# Second-order strong-coupling expansion of the polaron band

I want the band of one Holstein polaron on a chain to second order in the hopping, and then its behaviour at large coupling.

## Premises and conventions

One electron moves on a ring of $N\ge 5$ equivalent sites, each carrying one harmonic oscillator of quantum $\hbar\omega$. With $t>0$, $g>0$ and the zero-point energy left out,

$$H=-t\sum_j\big(|j{+}1\rangle\langle j|+|j\rangle\langle j{+}1|\big)+\hbar\omega\sum_j b_j^\dagger b_j+g\hbar\omega\sum_j|j\rangle\langle j|\,(b_j+b_j^\dagger).$$

The wave number $k$ is measured in units of the inverse site spacing. I define the polaron energy $E_p=g^2\hbar\omega$. The hopping is the perturbation, while the coupling $g$ is kept to all orders.

## Step 1: remove the coupling from the unperturbed part

Let $D_j(\alpha)=\exp[\alpha(b_j^\dagger-b_j)]$ with real $\alpha$. Then $D_j^\dagger(\alpha)\,b_j\,D_j(\alpha)=b_j+\alpha$ and $D_j^\dagger(\alpha)=D_j(-\alpha)$. With the electron on site $j$, I complete the square:

$$\hbar\omega\,[b_j^\dagger b_j+g(b_j+b_j^\dagger)]=\hbar\omega\,(b_j^\dagger+g)(b_j+g)-E_p=D_j^\dagger(g)\,\hbar\omega\, b_j^\dagger b_j\,D_j(g)-E_p .$$

So I transform with the unitary operator $U=\sum_j|j\rangle\langle j|\,D_j(g)$ and obtain $UHU^\dagger=H_0+V$, where

$$H_0=-E_p+\hbar\omega\sum_j b_j^\dagger b_j,$$

$$V=-t\sum_j\big[\,|j{+}1\rangle\langle j|\,D_{j+1}(g)D_j(-g)+\text{h.c.}\big].$$

The rule for each hop is that the site being entered receives $D(g)$ and the site being left receives $D(-g)$.

The matrix elements I need follow from the coherent-state expansion:

$$\langle n|D(\alpha)|0\rangle=e^{-\alpha^2/2}\frac{\alpha^n}{\sqrt{n!}},\qquad \langle 0|D(-\alpha)|n\rangle=\langle n|D(\alpha)|0\rangle .$$

The second relation holds because $D(-\alpha)=D^\dagger(\alpha)$ and the elements are real.

## Step 2: lift the degeneracy with translation symmetry

The states $|j,0\rangle$ (electron on $j$, no phonons in the transformed frame) all have energy $-E_p$. Both $H_0$ and $V$ commute with the joint translation of electron and phonons, so I work at fixed total crystal momentum $k$. That sector contains a single phonon-free state,

$$|k\rangle=\frac{1}{\sqrt N}\sum_j e^{ikj}|j,0\rangle .$$

Every other unperturbed level of the sector lies at $-E_p+n\hbar\omega$ with $n\ge1$. Nondegenerate perturbation theory therefore applies:

$$E(k)=-E_p+\langle k|V|k\rangle-\frac{1}{\hbar\omega}\sum_{n\ge1}\frac{\langle k|V\,\Pi_n V|k\rangle}{n}+O(t^3),$$

where $\Pi_n$ projects on $n$ phonons in total.

The series in $t$ converges for $4t<\hbar\omega$. To see this, I take a circle of radius $\hbar\omega/2$ around $-E_p$. On it the resolvent of $H_0$ has norm at most $2/\hbar\omega$. Since $V$ is unitarily equivalent to the bare hopping, $\|V\|\le2t$. The Neumann series of the full resolvent then converges if $(2t)(2/\hbar\omega)<1$.

## Step 3: first order

One hop must take the vacuum to the vacuum on both sites involved, and each site gives $e^{-g^2/2}$:

$$\langle j{\pm}1,0|V|j,0\rangle=-t\,e^{-g^2}\equiv-t_1,\qquad \langle k|V|k\rangle=-2t_1\cos k .$$

## Step 4: second order

Two successive hops end either on the starting site or two sites away. Because $N\ge5$, the sites $j$, $j\pm1$ and $j\pm2$ are all distinct, so these cases do not mix.

**Out and back, $j\to j{+}1\to j$.** After the first hop, sites $j$ and $j{+}1$ hold independent coherent states of amplitudes $-g$ and $g$. The probability of finding $n$ phonons in total is, by the binomial theorem,

$$e^{-2g^2}\sum_{m=0}^{n}\frac{g^{2m}\,g^{2(n-m)}}{m!\,(n-m)!}=e^{-2g^2}\frac{(2g^2)^n}{n!}.$$

The return hop is the adjoint of the first, so this probability is the weight of the path. I define

$$f(x)=\sum_{n=1}^{\infty}\frac{x^n}{n\,n!}.$$

The two neighbours together contribute the $k$-independent term

$$-S=-\frac{2t^2}{\hbar\omega}\,e^{-2g^2}f(2g^2).$$

**Onward, $j\to j{+}1\to j{+}2$.** I follow the three oscillators separately.

- Site $j$ is displaced by the first hop and not touched again. It must end in its vacuum, so it is already there in the intermediate state, with factor $e^{-g^2/2}$.
- Site $j{+}2$ is touched by the second hop alone. It is in its vacuum before and after, again with factor $e^{-g^2/2}$.
- Site $j{+}1$ carries all $n$ intermediate phonons. Its factor is $\langle0|D(-g)|n\rangle\langle n|D(g)|0\rangle=e^{-g^2}g^{2n}/n!$, which is positive for every $n$.

The effective matrix element between second neighbours is therefore $-t_2$, with

$$t_2=\frac{t^2}{\hbar\omega}\,e^{-2g^2}f(g^2).$$

Paths to the right and to the left carry phases $e^{\mp2ik}$, which add to $2\cos2k$.

## Step 5: the band

Collecting the terms,

$$\boxed{E(k)=-E_p-2t\,e^{-g^2}\cos k-\frac{2t^2}{\hbar\omega}\,e^{-2g^2}\big[f(2g^2)+f(g^2)\cos2k\big]+O(t^3)}$$

As a check, $g\to0$ gives $f\to0$ and $E_p\to0$, which leaves the bare band $-2t\cos k$.

## Step 6: closed form of $f$

Integrating the exponential series term by term gives $f(x)=\int_0^x(e^u-1)\,du/u$. For $x>0$ I compare this with the principal-value integral $\mathrm{Ei}(x)=\mathrm{P}\!\int_{-\infty}^x e^u\,du/u$, cutting out $(-\delta,\delta)$. Integration by parts on the negative side gives

$$\int_{-\infty}^{-\delta}\frac{e^u}{u}\,du=-\int_\delta^\infty\frac{e^{-v}}{v}\,dv=e^{-\delta}\ln\delta-\int_\delta^\infty e^{-v}\ln v\,dv .$$

Since $\int_0^\infty e^{-v}\ln v\,dv=-\gamma$, with $\gamma$ the Euler constant, this equals $\ln\delta+\gamma$ up to terms that vanish with $\delta$. The positive side gives $\ln(x/\delta)+\int_\delta^x(e^u-1)\,du/u$. In the sum $\ln\delta$ cancels, and

$$f(x)=\mathrm{Ei}(x)-\ln x-\gamma .$$

## Step 7: large coupling

I need $f$ at large argument. Both $f(x)$ and $e^x/x$ diverge, so l'Hôpital's rule gives

$$\lim_{x\to\infty}\frac{f(x)}{e^x/x}=\lim_{x\to\infty}\frac{(e^x-1)/x}{e^x(1/x-1/x^2)}=\lim_{x\to\infty}\frac{1-e^{-x}}{1-1/x}=1 .$$

Hence, for $g\to\infty$ at fixed $t$ and $\hbar\omega$, the second-order coefficients behave as

$$S\simeq\frac{2t^2}{\hbar\omega}\,\frac{1}{2g^2}=\frac{t^2}{E_p},\qquad t_2\simeq\frac{t^2}{\hbar\omega}\,\frac{e^{-g^2}}{g^2}=\frac{t^2}{E_p}\,e^{-g^2},$$

where $\simeq$ means that the ratio of the two sides tends to 1.

The shift falls as a power of $g$, whereas $t_1$ falls exponentially. The reason is that the out-and-back path sums over all phonon numbers, and the Poisson weights sum to one instead of being cut down to a vacuum overlap. The mean phonon energy after the hop is $2g^2\hbar\omega=2E_p$, so each neighbour contributes $-t^2/(2E_p)$. The out-and-back calculation involves one bond at a time. With $z$ equivalent neighbours the shift is thus $-zt^2/(2E_p)$, and the chain has $z=2$.

The second-neighbour hopping keeps one factor $e^{-g^2}$, the same as $t_1$. Their ratio tends to $t_2/t_1\simeq t/E_p$, which is not exponentially small.

At large $g$ the shift $S$ lies far above both hopping amplitudes, and $S$ and $t_2$ approach their large-$g$ forms. The coefficients are plotted in units of $t$ against $g$, with the ratio $t/\hbar\omega=$ 0.2 assumed and held fixed.

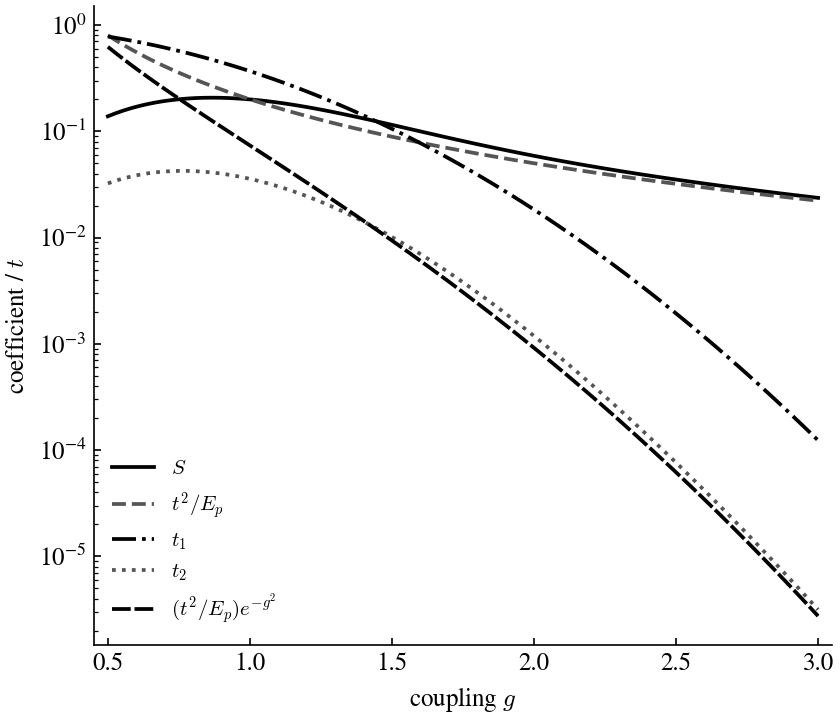

## Step 8: a chain in a model memory oxide

I take one excess electron on a chain of equivalent cation sites in a model memory oxide. All three parameters are assumed: $t=$ 10 meV, $\hbar\omega=$ 50 meV and $g=$ 2. They satisfy $4t<\hbar\omega$, and they give $E_p=$ 200 meV.

| Quantity | Second-order formula (meV) | Large-$g$ form (meV) |
|---|---|---|
| $t_1$ | 0.183 | – |
| $S$ | 0.587 | 0.500 |
| $t_2$ | 0.0119 | 0.00916 |

The slope of the band is $dE/dk=2\sin k\,(t_1+4t_2\cos k)$. Here $4t_2<t_1$, so the energy rises monotonically from $k=0$ to $k=\pi$. The band edges are

$$E(0)=-E_p-S-2t_1-2t_2,\qquad E(\pi)=-E_p-S+2t_1-2t_2,$$

which come to -200.977 meV and -200.245 meV. The term in $t_2$ cancels from the width $4t_1=$ 0.733 meV. The shift $S$ is larger than half of this width.

The second-neighbour term does show in the curvatures. From $E''(k)=2t_1\cos k+8t_2\cos2k$, their magnitudes are $2t_1+8t_2$ at the bottom and $2t_1-8t_2$ at the top. Their ratio is 1.70, so in this model the effective mass at the bottom of the band is smaller than its magnitude at the top by that factor.